Dear colleague,

The steady growth rate of a film that is fed through a layer of gas and formed by a first-order surface reaction follows from two flux laws and a mass balance. I derive it here for TiN grown from TiCl₄ in excess NH₃, draw from it the relations with which you can separate transport from reaction in your data, and finish with a worked case at 850 K.

## Premises and conventions

The growing surface is the plane $z=0$, and $z$ points into the gas. Concentrations are numbers of molecules per unit volume, and fluxes are numbers of molecules per unit area and time. I write $C(z,t)$ for the concentration of the precursor TiCl₄, $C_s$ for its value in the gas next to the surface, and $C_g$ for its value in the main stream. The precursor flux $J$ is counted positive **toward** the surface.

As the overall reaction I take

$$6\,\mathrm{TiCl_4}+8\,\mathrm{NH_3}\;\to\;6\,\mathrm{TiN}+24\,\mathrm{HCl}+\mathrm{N_2}. \tag{1}$$

This equation fixes the bookkeeping of atoms. The rate law is a separate premise, the fourth of the following six.

1. **Gas.** The gas is ideal, at uniform temperature $T$ and pressure $p$. Its total concentration is $n=p/k_BT$, with $k_B$ the Boltzmann constant. A precursor mole fraction $x_g$ in the main stream gives $C_g=x_g n$.
2. **Layer.** The main stream holds the concentration at $C_g$ at a fixed distance $\delta$ from the surface. Nothing varies parallel to the surface, and no reaction takes place in the gas.
3. **Transport.** The precursor is dilute and crosses the layer by Fickian diffusion with a constant coefficient $D$. The gas in the layer has no net flow normal to the surface.
4. **Surface reaction.** The surface consumes the precursor irreversibly at the rate $k_sC_s$ per unit area and stores none of it in an adsorbed state. The coefficient $k_s$ has the dimension of a velocity. Ammonia is in such excess that its concentration counts as a constant contained in $k_s$, and the products do not affect the rate.
5. **Film.** Each precursor molecule consumed puts one Ti atom into a film that holds a constant number $N$ of Ti atoms per unit volume. For stoichiometric TiN, $N$ is the density of formula units, which is half the density of all atoms.
6. **Steady state.** The concentration profile does not change with time.

## Step 1. The flux across the layer

By Fick's law the flux in the direction of increasing $z$ is $-D\,\partial C/\partial z$. With our sign convention the flux toward the surface is therefore

$$J=D\,\frac{\partial C}{\partial z}.$$

A slab between $z$ and $z+dz$ gains $J(z+dz)$ through its upper face and loses $J(z)$ through its lower face. By premise 2 nothing reacts inside it, so

$$\frac{\partial C}{\partial t}=\frac{\partial J}{\partial z}=D\,\frac{\partial^2C}{\partial z^2}. \tag{2}$$

In the steady state the left side vanishes. The flux is then the same at every height, and $C$ is linear in $z$. The straight line through $C(0)=C_s$ and $C(\delta)=C_g$ is

$$C(z)=C_s+(C_g-C_s)\,\frac{z}{\delta}.$$

Its slope, multiplied by $D$, gives the flux:

$$J=h\,(C_g-C_s),\qquad h=\frac{D}{\delta}. \tag{3}$$

The mass-transfer coefficient $h$ is a velocity, like $k_s$. The surface concentration in (3) is still unknown.

## Step 2. The balance at the surface

Since the surface stores no precursor, the flux that arrives equals the flux that is consumed:

$$D\left.\frac{\partial C}{\partial z}\right|_{z=0}=k_sC_s. \tag{4}$$

Inserting (3) on the left gives $h(C_g-C_s)=k_sC_s$. Collecting the terms in $C_s$ gives $hC_g=(h+k_s)C_s$, so that

$$C_s=\frac{h}{h+k_s}\,C_g=\frac{C_g}{1+\mathrm{Da}},\qquad \mathrm{Da}=\frac{k_s}{h}=\frac{k_s\delta}{D}. \tag{5}$$

The dimensionless ratio $\mathrm{Da}$ is the Damköhler number. For positive $h$ and $k_s$, equation (5) places $C_s$ between zero and $C_g$. The flux follows on multiplying $C_s$ by $k_s$:

$$J=\frac{hk_s}{h+k_s}\,C_g=\frac{C_g}{1/h+1/k_s}. \tag{6}$$

To see why the reciprocals add, define the resistance of a stage as its drop in concentration per unit flux. Transport lowers the concentration from $C_g$ to $C_s$, and by (3) this drop is $J/h$. The irreversible reaction is driven by the remaining difference between $C_s$ and zero, which by (4) is $J/k_s$. The same flux passes through both stages, and the two drops add up to $C_g$:

$$C_g=(C_g-C_s)+C_s=J\left(\frac1h+\frac1{k_s}\right).$$

The resistances $1/h$ and $1/k_s$ are thus in series. I denote the share of transport in their sum by

$$w=\frac{1/h}{1/h+1/k_s}=\frac{\mathrm{Da}}{1+\mathrm{Da}}. \tag{7}$$

In terms of this share, $C_s=(1-w)\,C_g$ and $J=w\,hC_g$. Hence $w$ is also the fraction by which the precursor is depleted at the surface.

## Step 3. From flux to thickness

In a time $dt$ an area $A$ of the surface consumes $JA\,dt$ precursor molecules. By premise 5 the same number of Ti atoms enters the film. If the thickness $L$ increases by $dL$, the new volume $A\,dL$ holds $NA\,dL$ of these atoms. Equating the two counts gives $N\,dL=J\,dt$, so the growth rate $G=dL/dt$ is $J/N$. With (6),

$$\boxed{\,G=\frac{C_g/N}{1/h+1/k_s}\,} \tag{8}$$

This is the series-resistance growth law, valid under premises 1 to 6. Steps 2 and 3 use the gas layer through the flux law (3) and in no other way. Equation (8) therefore holds as well for any other flow in which the flux to the surface is $h(C_g-C_s)$ with an $h$ independent of concentration.

## Step 4. The two limits

Define the rates that each stage would allow if the other had no resistance:

$$G_s=\frac{k_sC_g}{N},\qquad G_t=\frac{hC_g}{N}.$$

Equation (8) then reads $1/G=1/G_s+1/G_t$, or

$$G=\frac{G_s}{1+\mathrm{Da}}=\frac{G_t}{1+1/\mathrm{Da}}. \tag{9}$$

**Reaction control, $k_s\ll h$.** As $\mathrm{Da}\to0$, equation (5) gives $C_s\to C_g$, and (9) gives

$$G\to\frac{k_sC_g}{N}.$$

The surface sees the concentration of the main stream, and $h$ drops out of the rate. At finite $\mathrm{Da}$, equation (9) gives $(G_s-G)/G=\mathrm{Da}$, so this limiting formula overestimates the rate by the fraction $\mathrm{Da}$.

**Transport control, $k_s\gg h$.** As $\mathrm{Da}\to\infty$, equation (5) gives $C_s/C_g\to0$, and (9) gives

$$G\to\frac{hC_g}{N}.$$

The whole concentration drop now lies across the layer, and $k_s$ drops out of the rate. At finite $\mathrm{Da}$ we have $(G_t-G)/G=1/\mathrm{Da}$, so this formula overestimates the rate by the fraction $1/\mathrm{Da}$.

The sum of two positive resistances exceeds the larger one and is at most twice that one. Consequently $G$ lies below the smaller of $G_s$ and $G_t$ and is at least half of it. It equals that half at $k_s=h$.

## Step 5. The steady state is reached

Now drop premise 6 and let the layer start from any smooth profile, with $C_g$ held constant. Let $u(z,t)$ be the difference between the actual profile and the steady one. Equations (2) and (4) are linear, and both profiles have the value $C_g$ at $z=\delta$. With a prime for $\partial/\partial z$, the difference obeys

$$\frac{\partial u}{\partial t}=Du'',\qquad u(\delta,t)=0,\qquad Du'(0,t)=k_s\,u(0,t).$$

As a measure of the deviation take $Q(t)=\int_0^\delta u^2\,dz$. Differentiating under the integral and integrating by parts gives

$$\frac{dQ}{dt}=2D\,\bigl[u\,u'\bigr]_0^\delta-2D\int_0^\delta u'^2\,dz=-2k_s\,u(0,t)^2-2D\int_0^\delta u'^2\,dz,$$

where the last equality uses the two boundary conditions. The first term on the right cannot be positive. For the second I use Wirtinger's inequality: a continuously differentiable function that vanishes at one end of an interval of length $\delta$ satisfies $\int u'^2\,dz\ge(\pi/2\delta)^2\int u^2\,dz$. It follows that $dQ/dt\le-2Q/\tau$, and on integration

$$\sqrt{Q(t)}\le\sqrt{Q(0)}\;e^{-t/\tau},\qquad \tau=\frac{4\delta^2}{\pi^2D}. \tag{10}$$

The root-mean-square deviation from the steady profile thus decays at least as fast as $e^{-t/\tau}$, whatever the value of $k_s$. Premise 6 is met once $C_g$ has been constant for a time long compared with $\tau$.

## Step 6. Three checks on the premises

The solution lets us compute the quantities that premises 2, 3 and 4 set aside.

**Advance of the surface.** Premise 2 keeps $\delta$ fixed although the film grows. During the time $\tau$ the surface advances by $G\tau$. With $G=whC_g/N$, $h=D/\delta$ and (10), the advance relative to the width of the layer is

$$\frac{G\tau}{\delta}=\frac{4}{\pi^2}\,w\,\frac{C_g}{N}. \tag{11}$$

For $C_g\ll N$ the profile therefore relaxes before the surface has moved by an appreciable part of $\delta$.

**Excess of ammonia.** By (1), each precursor molecule consumes 4/3 molecules of NH₃. Let ammonia have the mole fraction $x_a$ in the main stream and cross the layer by diffusion with a constant coefficient $D_a$. Step 1 applied to ammonia gives $\tfrac43J=(D_a/\delta)\,\Delta C_a$, where $\Delta C_a$ is its drop in concentration across the layer. Inserting $J=wDx_gn/\delta$ and dividing by $x_an$ gives

$$\frac{\Delta C_a}{x_an}=\frac43\,w\,\frac{D}{D_a}\,\frac{x_g}{x_a}. \tag{12}$$

The excess demanded in premise 4 means that this fraction is small compared with one.

**Flow caused by the reaction.** Reaction (1) removes 14 gas molecules and returns 25 for every 6 molecules of precursor. Each precursor molecule consumed thus sends a net $\nu=11/6$ molecules away from the surface, a flow that premise 3 omits. To include it, let $\tilde J$ be the corrected precursor flux and $x=C/n$ the local mole fraction, and take $D$ as the diffusion coefficient relative to the mean molar motion of the gas. The outward flow $\nu\tilde J$ carries the precursor with it in the proportion $x$, so

$$\tilde J=nD\,\frac{dx}{dz}-\nu\tilde Jx.$$

Separating the variables and integrating from the surface, where $x=x_s$, to the main stream gives

$$\frac{\tilde J\,\delta}{nD}=\int_{x_s}^{x_g}\frac{dx}{1+\nu x}=\frac1\nu\ln\frac{1+\nu x_g}{1+\nu x_s}=\frac{x_g-x_s}{1+\nu x^*}.$$

The last form follows from the mean value theorem for integrals, with some $x^*$ between $x_s$ and $x_g$. It is equation (3) with the resistance $1/h$ multiplied by $1+\nu x^*$. Repeating Step 2 with this resistance gives $J/\tilde J=1+\nu x^*w$, and because $0<x^*<x_g$,

$$0<\frac{J}{\tilde J}-1<\nu\,x_g\,w. \tag{13}$$

Equation (8) therefore overestimates the rate of this extended model by a fraction smaller than $\nu x_gw$.

## Step 7. What your measurements can separate

By (8), $G$ is proportional to $C_g$ for every value of $\mathrm{Da}$. A series of runs in which you vary the precursor fraction at constant $h$ and $k_s$ thus yields the sum of the two resistances and leaves their shares undetermined. To find the shares from growth rates alone, you can change one resistance by a known factor. Rearranging (8) gives

$$\frac{C_g}{NG}=\frac{\delta}{D}+\frac1{k_s}. \tag{14}$$

Plotted against $\delta$ at fixed temperature, pressure and composition, the left side is a straight line with slope $1/D$ and intercept $1/k_s$. Two points determine it. If $G_1$ is the rate at $\delta$ and $G_2$ the rate at $2\delta$, dividing the two versions of (14) gives the first of the following relations, and subtracting the version for $2\delta$ from twice that for $\delta$ gives the second:

$$w=\frac{G_1}{G_2}-1,\qquad \frac1{k_s}=\frac{C_g}{N}\left(\frac2{G_1}-\frac1{G_2}\right). \tag{15}$$

For small changes, take the logarithm of (8) and differentiate at constant $N$. With the definition (7),

$$d\ln G=d\ln C_g+w\,d\ln h+(1-w)\,d\ln k_s. \tag{16}$$

Each coefficient acts on the rate with the weight of its own resistance. If every place on your wafer obeys the one-dimensional model with the same $C_g$ and $k_s$, a small relative variation of $h$ from place to place appears in the thickness multiplied by $w$.

For the temperature dependence I add two premises, both at fixed pressure, composition and $\delta$. The surface coefficient follows $k_s\propto\exp(-E_s/k_BT)$ with a constant activation energy $E_s$, and the transfer coefficient follows $h\propto T^m$ with a constant exponent $m$. Premise 1 gives $C_g\propto1/T$. The logarithmic derivatives of $C_g$, $h$ and $k_s$ with respect to $T$ are then $-1/T$, $m/T$ and $E_s/k_BT^2$. By (16), the apparent activation energy that you read from a plot of $\ln G$ against $1/T$ is

$$E_{\mathrm{app}}\equiv k_BT^2\,\frac{d\ln G}{dT}=(1-w)\,E_s+(wm-1)\,k_BT. \tag{17}$$

It tends to $E_s-k_BT$ under reaction control and to $(m-1)k_BT$ under transport control.

## Numerical illustration: TiN at 850 K

Take a total pressure of 200 Pa, with mole fractions of 0.001 for TiCl₄ and 0.1 for NH₃ in an inert carrier. The parameters in the table are assumed round values, so the results below belong to this model of TiN deposition.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Width of the gas layer | $\delta$ | 1 cm |
| Diffusion coefficient of TiCl₄ | $D$ | 250 cm²/s |
| Diffusion coefficient of NH₃ | $D_a$ | 500 cm²/s |
| Surface rate coefficient at 850 K | $k_s$ | 1 m/s |
| Density of Ti atoms in the film | $N$ | 5 × 10²² cm⁻³ |
| Surface activation energy | $E_s$ | 0.8 eV |
| Temperature exponent of $h$ | $m$ | 1.5 |

Premise 1 gives a precursor concentration $C_g$ of 1.70 × 10¹³ cm⁻³, and (3) gives a transfer coefficient $h$ of 2.50 m/s. The resistances are 0.400 s/m for transport and 1 s/m for the reaction. The Damköhler number is 0.400, so the surface has the larger resistance, and the share $w$ of transport is 0.286. By (5) the concentration at the surface is 1.22 × 10¹³ cm⁻³, and by (6) the flux is 1.22 × 10¹⁵ cm⁻² s⁻¹. The growth law (8) then gives

**$G$ = 0.243 nm/s.**

The limiting rates are 0.341 nm/s for $G_s$ and 0.852 nm/s for $G_t$. The formula for reaction control overestimates the rate by 40 percent, in agreement with (9).

How fast must the surface reaction be before transport limits the growth? The plot shows $G$ from (8) and its two limits against $k_s$, with $h$ held at 2.50 m/s and with $C_g$ and $N$ as above: the rate follows $G_s$ for $k_s\ll h$ and levels off toward $G_t$, 0.852 nm/s, for $k_s\gg h$. It falls furthest below the smaller limit, by a factor of 2, at $k_s=h$, and our case, with $k_s$ equal to 1 m/s, lies on the reaction side of this crossover.

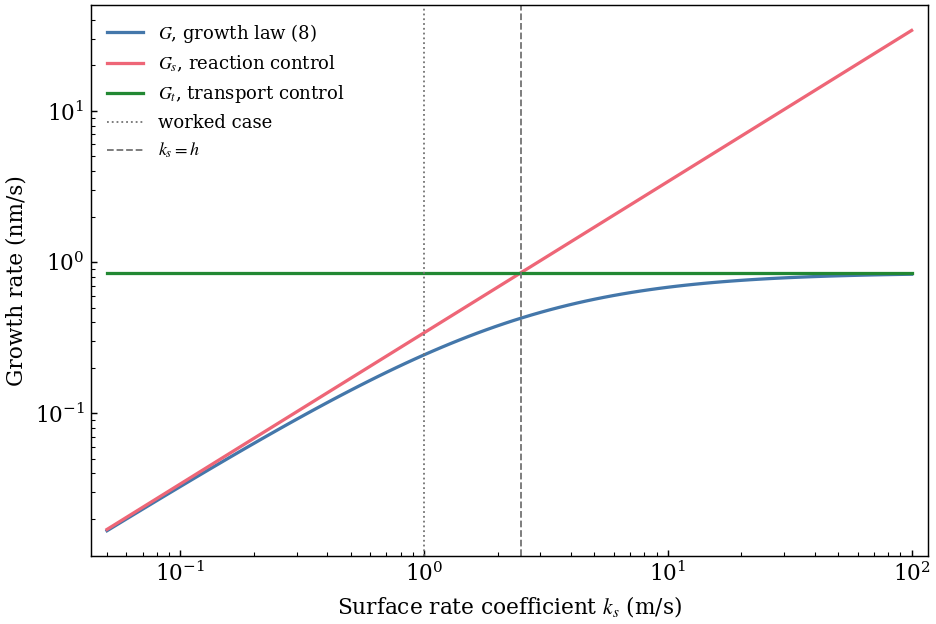

The relaxation time $\tau$ in (10) is 1.62 ms. In that time the surface advances by a fraction 3.9 × 10⁻¹¹ of the width of the layer, according to (11). By (12), ammonia is depleted at the surface by 0.19 percent. By (13), the flow caused by the reaction changes the rate by less than 0.052 percent. Each of these three fractions is below one percent.

If you doubled the width of the layer, the rate would fall to 0.189 nm/s, and (15) would recover $w$ and $k_s$ from the two rates. By (16), a variation of $h$ by one percent across the wafer changes the thickness, to first order, by 0.29 percent. By (17), an Arrhenius plot of the growth rate at 850 K has an apparent activation energy of 0.53 eV, lower than the 0.8 eV assumed for the surface reaction.